Is there an R⁻⁷ dispersion term between Na and CF₄?

I am modelling Na as a spherical atom and CF₄ as a rigid tetrahedron. Squaring the dipole–dipole coupling gives an energy in R⁻⁶, and squaring the dipole–quadrupole coupling gives R⁻⁸. Is there a term in between? If so, what are its coefficient, sign and orientation dependence, and can it be derived in two independent ways?

Answer

There is such a term. It is the cross term of those two couplings, and it is governed by the dipole–quadrupole polarisability of the molecule.

Conventions and result

I use atomic units (ħ = e = 4πε₀ = 1) and sum over repeated Cartesian indices a, b, c, d. Frequency integrals run from 0 to ∞.

The molecule M is neutral, with fixed nuclei and a nondegenerate ground state. The atom B is neutral and in an S state. There are no magnetic fields or spin-dependent forces, so the wavefunctions can be chosen real. The charge clouds do not overlap, and they interact by the instantaneous Coulomb law. The origin lies in the molecule and the atom sits at r = Rn, with n a unit vector.

For molecular charges q at positions ρ, the dipole and the traceless quadrupole are

μ_a = Σ q ρ_a,  Θ_bc = ½ Σ q (3ρ_b ρ_c − ρ²δ_bc).

Their potential outside the molecule is

φ(r) = μ_a r_a/R³ + Θ_bc r_b r_c/R⁵ + …  (1)

With excited states m and excitation energies ω_m, the polarisabilities at imaginary frequency are

α_ab(iω) = 2 Σ_m ω_m ⟨0|μ_a|m⟩⟨m|μ_b|0⟩/(ω_m² + ω²),
A_a,bc(iω) = 2 Σ_m ω_m ⟨0|μ_a|m⟩⟨m|Θ_bc|0⟩/(ω_m² + ω²).  (2)

The tensor A is symmetric and traceless in its last two indices. The atom has dipole operator p, excited states ν and an isotropic polarisability α_B(iω)δ_ab, defined in the same way. Under an integral, every polarisability is taken at iω.

Both routes lead to

E₇ = −(2/π) R⁻⁷ ∫ α_B [2A_a,bc n_a n_b n_c + A_a,ab n_b] dω.  (3)

Route 1: second-order perturbation theory

Define the interaction tensors

T_ab = ∇_a∇_b(1/R) = (3n_a n_b − δ_ab)/R³,
T_abc = ∇_a∇_b∇_c(1/R) = −3(5n_a n_b n_c − n_a δ_bc − n_b δ_ac − n_c δ_ab)/R⁴.

Since Θ is traceless, (1) reads φ = −μ_a ∇_a(1/R) + ⅓Θ_bc T_bc. The molecule's field at the atom and the coupling are therefore

F_d = −∇_d φ = T_ad μ_a − ⅓T_bcd Θ_bc,  V = −p_d F_d.

A further coupling of order R⁻⁴ joins the molecule's dipole to the atom's quadrupole. Its cross term with the dipole–dipole coupling needs an atomic state reached from the ground state by both a dipole and a quadrupole. Parity forbids this, so V suffices through R⁻⁷.

A neutral S-state atom has no permanent multipoles, so the first-order energy vanishes, as do the second-order terms with the atom unexcited. The terms with the molecule unexcited are the induction energy. The dispersion energy is the remainder, with both partners excited:

E = −Σ_m Σ_ν (⟨0|p_d|ν⟩⟨0|F_d|m⟩)²/(ω_m + ω_ν).

The denominator is separated by an identity that follows from partial fractions:

1/(ω_m + ω_ν) = (2/π) ∫ ω_m ω_ν/[(ω_m² + ω²)(ω_ν² + ω²)] dω.

The atomic sum then gives ½α_B times a Kronecker delta, which contracts the two field components:

E = −(1/2π) ∫ α_B χ dω,
χ = 2 Σ_m ω_m ⟨0|F_d|m⟩⟨m|F_d|0⟩/(ω_m² + ω²).

Insert F_d and use (2). The two cross terms are equal, so

χ = T_ad T_bd α_ab − ⅔T_ad T_bcd A_a,bc + O(R⁻⁸).

The first term gives E₆. For an isotropic α_ab = α_M δ_ab it equals 6α_M/R⁶. The second gives

E₇ = (1/3π) T_ad T_bcd ∫ A_a,bc α_B dω.  (4)

To contract the tensors, use n_d T_bcd = −3(3n_b n_c − δ_bc)/R⁴:

T_ad T_bcd = (3n_a n_d T_bcd − T_abc)/R³
= −3R⁻⁷(4n_a n_b n_c + n_b δ_ac + n_c δ_ab − 2n_a δ_bc).

On contraction with A, the last term drops out because A is traceless, and the middle two are equal by its symmetry. Hence

T_ad T_bcd A_a,bc = −6R⁻⁷[2A_a,bc n_a n_b n_c + A_a,ab n_b],

and (4) becomes (3).

Route 2: zero-point energy and electrostatics

Replace each partner by harmonic oscillators of unit mass, one per excited state, with the excitation energy as its frequency. Let oscillator m carry each multipole in proportion to its displacement, with coefficient √(2ω_m) times the transition moment. The classical response of this system is (2).

Call the coordinates ξ for the molecule and η for the atom, and the force-constant matrices K_M and K_B. The atomic dipole is p = Dη and the molecule's field at the atom is Wξ, which defines the matrices D and W. The coupling energy is −ηᵀDᵀWξ. In a spherical atom the quadrupolar oscillators are distinct from the dipolar ones. Their coupling starts at R⁻⁴ and enters squared, so they are omitted at order R⁻⁷.

Let K be the full force-constant matrix, assumed positive definite, and K₀ the uncoupled one. Their eigenvalues are Ω² and Ω₀². The interaction energy is the shift of the zero-point energy, E = ½Σ(Ω − Ω₀). Now

∫ ln[(ω² + Ω²)/(ω² + Ω₀²)] dω = π(Ω − Ω₀),

because both sides vanish at Ω = Ω₀ and have derivative π with respect to Ω. Summing over modes gives

E = (1/2π) ∫ ln[det(ω² + K)/det(ω² + K₀)] dω.

The block-determinant formula and det(1 − XY) = det(1 − YX) reduce this to a 3 × 3 determinant:

E = (1/2π) ∫ ln det(1 − α_B G) dω,  (5)

where D(ω² + K_B)⁻¹Dᵀ is α_B times the unit matrix and G = W(ω² + K_M)⁻¹Wᵀ. Since W is of order R⁻³, expanding the logarithm gives

E = −(1/2π) ∫ α_B tr G dω + O(R⁻¹²).  (6)

A dipole p at the atom, growing in time as exp(ωt), exerts the force Wᵀp on the molecule and receives back the field Gp. So G is a reaction field, which electrostatics supplies.

Put a unit charge with this time dependence at a point u. By (1), its energy with the molecule is μ_a u_a/|u|³ + Θ_bc u_b u_c/|u|⁵. It induces

μ_a = −α_ab u_b/|u|³ − A_a,bc u_b u_c/|u|⁵ + …,
Θ_bc = −A_a,bc u_a/|u|³ + …

By (1) again, these moments produce the potential −g(u,v) at a point v, where

g = α_ab v_a u_b/(|v|³|u|³) + A_a,bc [v_a u_b u_c/(|v|³|u|⁵) + u_a v_b v_c/(|u|³|v|⁵)] + …

Applying p·∇_u turns the charge into a dipole, and applying −∇_v turns the potential into a field. Thus G_ab = ∂²g/∂v_a∂u_b at u = v = r. The omitted terms of g fall off at least as R⁻⁶ and so contribute to G from R⁻⁸ on.

The function g obeys Laplace's equation in u and in v separately. The chain rule therefore gives

∇²g(r,r) = (∇_u² + 2∇_u·∇_v + ∇_v²)g = 2 tr G,

with

g(r,r) = α_ab r_a r_b/R⁶ + 2P/R⁸,  P = A_a,bc r_a r_b r_c.

For a homogeneous polynomial Q of degree l, Euler's relation r·∇Q = lQ yields

∇²(Q/Rᵏ) = (∇²Q)/Rᵏ + k(k − 2l − 1)Q/Rᵏ⁺².

An isotropic α_M then contributes ½∇²(α_M/R⁴) = 6α_M/R⁶ to tr G, as in route 1. For P we have l = 3, k = 8 and ∇²P = 4A_a,ab r_b, so the R⁻⁷ part of tr G is

∇²(P/R⁸) = R⁻⁷[8A_a,bc n_a n_b n_c + 4A_a,ab n_b].

Inserting this in (6) gives (3).

Orientation dependence

The bracket in (3) is odd in n. A uniform average over molecular orientations is an average of n over the sphere in the molecular frame, so E₇ averages to zero. If the origin is a centre of inversion, A equals its own negative and E₇ vanishes at every orientation.

For tetrahedral CF₄, put the origin at the carbon, the axes along the three twofold axes, and one bond along (1,1,1). The twofold rotations reverse two coordinates at a time, which removes all components of A except those with three different indices. The threefold rotations and the symmetry of the last two indices make these six equal, A_x,yz ≡ A. The same rotations make α_ab isotropic.

Then A_a,ab = 0 and A_a,bc n_a n_b n_c = 6n_x n_y n_z A, so

E₆ = −C₆/R⁶,  C₆ = (3/π) ∫ α_M α_B dω,
E₇ = −C₇ n_x n_y n_z/R⁷,  C₇ = (24/π) ∫ A α_B dω.  (7)

If A(iω)/α_M(iω) is independent of frequency, the ratio reduces to static values:

E₇/E₆ = 8n_x n_y n_z A(0)/[α_M(0) R].  (8)

The product n_x n_y n_z is 1/(3√3) along a bond, −1/(3√3) in the opposite direction through a face, and zero along a twofold axis. For positive C₇, the term adds attraction at a vertex and reduces it at a face.

A numerical model

Give α_M and A the common factor ω_M²/(ω_M² + ω²), and give α_B the factor ω_B²/(ω_B² + ω²). With U = ω_M ω_B/(ω_M + ω_B), the product of the two factors integrates to πU/2, so

C₆ = (3/2) U α_M(0) α_B(0),  C₇ = 12 U A(0) α_B(0).

Assume the round values α_M(0) = 20, A(0) = 5, ω_M = 0.7, α_B(0) = 160 and ω_B = 0.08, in atomic units. The results belong to this model and are not data for Na or CF₄.

They are C₆ = 345 and C₇ = 689 atomic units. At R = 12 bohr along a bond, E₆ = −3.14 meV and E₇ = −0.1007 meV, a ratio of 0.0321.

The plot below shows E₆ + E₇ for this model at R = 12 bohr as the atom moves along n = (sin θ/√2, sin θ/√2, cos θ), for which n_x n_y n_z = ½ sin²θ cos θ. The attraction is strongest at the vertex, along the bond, and weakest at the face, with equal and opposite departures from the isotropic E₆. On the twofold axis, at both ends of the path, E₇ vanishes.

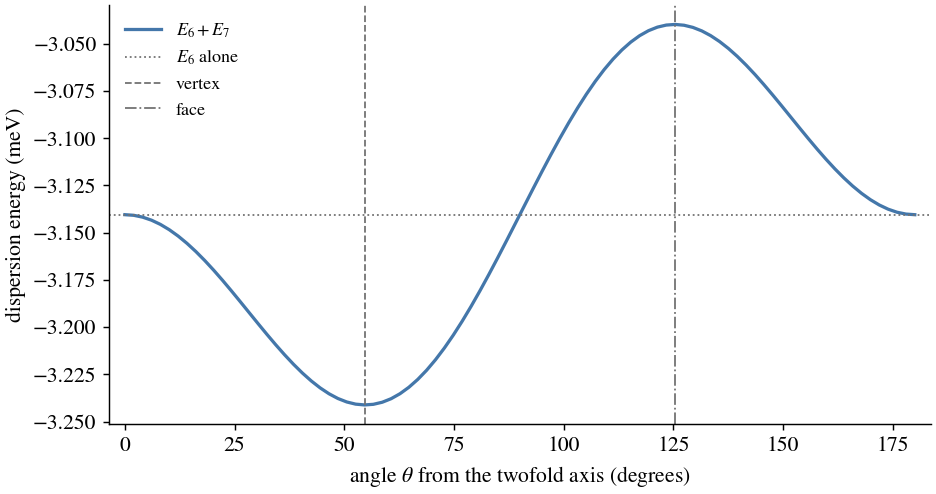

The model is realised by six oscillators. Three have frequency ω_M, with μ = κξ and (Θ_yz, Θ_zx, Θ_xy) = λξ, where κ² = α_M(0)ω_M² and κλ = A(0)ω_M². The other three have frequency ω_B and carry the atomic dipole. Diagonalising K and taking half the vertex energy minus half the face energy removes the terms even in n. This gives −0.1011 meV, within one percent of E₇, the remainder coming from the higher terms of the logarithm in (5).

What each route assumes

Both routes use fixed nuclei, a spherical atom, non-overlapping charges, the unretarded Coulomb interaction and the multipole expansion (1). Equation (7) adds tetrahedral symmetry, and (8) adds a common frequency dependence of A and α_M.

Route 1 assumes that the coupling is weak compared with the excitation energies, so that it can be expanded in orders. It works with the eigenstates of the isolated partners and does not require them to be harmonic. Third and higher orders contain at least three couplings, each falling as R⁻³ or faster, so they cannot alter the R⁻⁷ coefficient.

Route 2 assumes linear response, represented by oscillators with a positive definite K, and identifies the interaction with their zero-point shift. It keeps all orders of the dipolar coupling up to (5), which is a result for the oscillator system. Its determinants are taken for finitely many oscillators, but the leading term (6) is a sum over pairs of them and extends term by term to the full spectra.

The routes agree because χ and tr G are the same function of the response tensors (2), and the oscillators were chosen to reproduce those tensors.